# Why a quantum well loses its second level

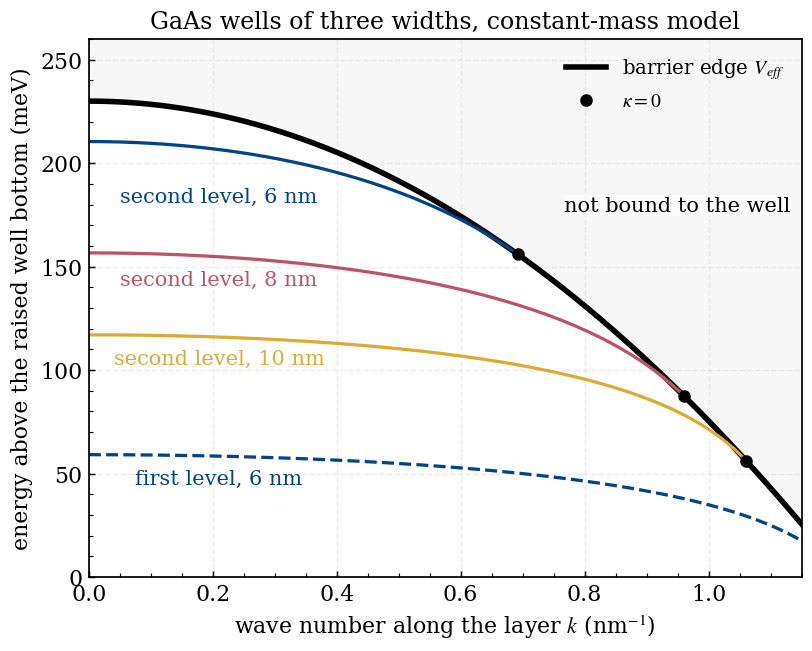

Quantum-well infrared detectors lift electrons from a first level to a second. How easily the excited electron escapes to carry current depends on how close that second level lies to the barrier edge, or whether it is bound at all. Motion along the layer affects this too.

The figure shows GaAs wells between AlGaAs barriers, in a one-band model with a fixed electron mass in each material. The mass is larger in the barrier, so motion along the layer costs less energy there than in the well. Measured from the well bottom, which this motion raises, the barrier edge sinks: the black curve.

Follow each solid curve to its black dot. There $\kappa$, the decay rate of the wave in the barrier, reaches zero, and the wave must meet both walls with zero slope. The second level also has a node at the centre, so exactly half a wavelength spans the well width $L$. That fixes the wavelength at $2L$, and the energy required scales as $1/L^2$.

The dots bear this out. Those for 6 and 10 nm lie near 156 and 56 meV, a ratio of 2.8, matching $(10/6)^2$. Scaling the 6 nm value by $(6/8)^2$ gives the height at which the salmon curve should end; check it against the middle dot.

The dashed level has no dot. Its wave has no node and can flatten out completely at no energy cost, so any positive depth holds it.

For a detector, the left edge of the figure matters most. At a typical sheet density of $5\times10^{11}$ cm⁻², electrons fill states up to $k\approx0.18$ nm⁻¹. There the barrier edge has sunk by about 5 meV, but the second level of the 6 nm well has followed it down by nearly 3 meV, since its wave lies partly in the barriers. The gap between the solid blue and black curves, 19.5 meV at $k=0$, therefore narrows by only about 2 meV. The dots themselves belong to the model: they lie at total energies where real GaAs offers other conduction valleys.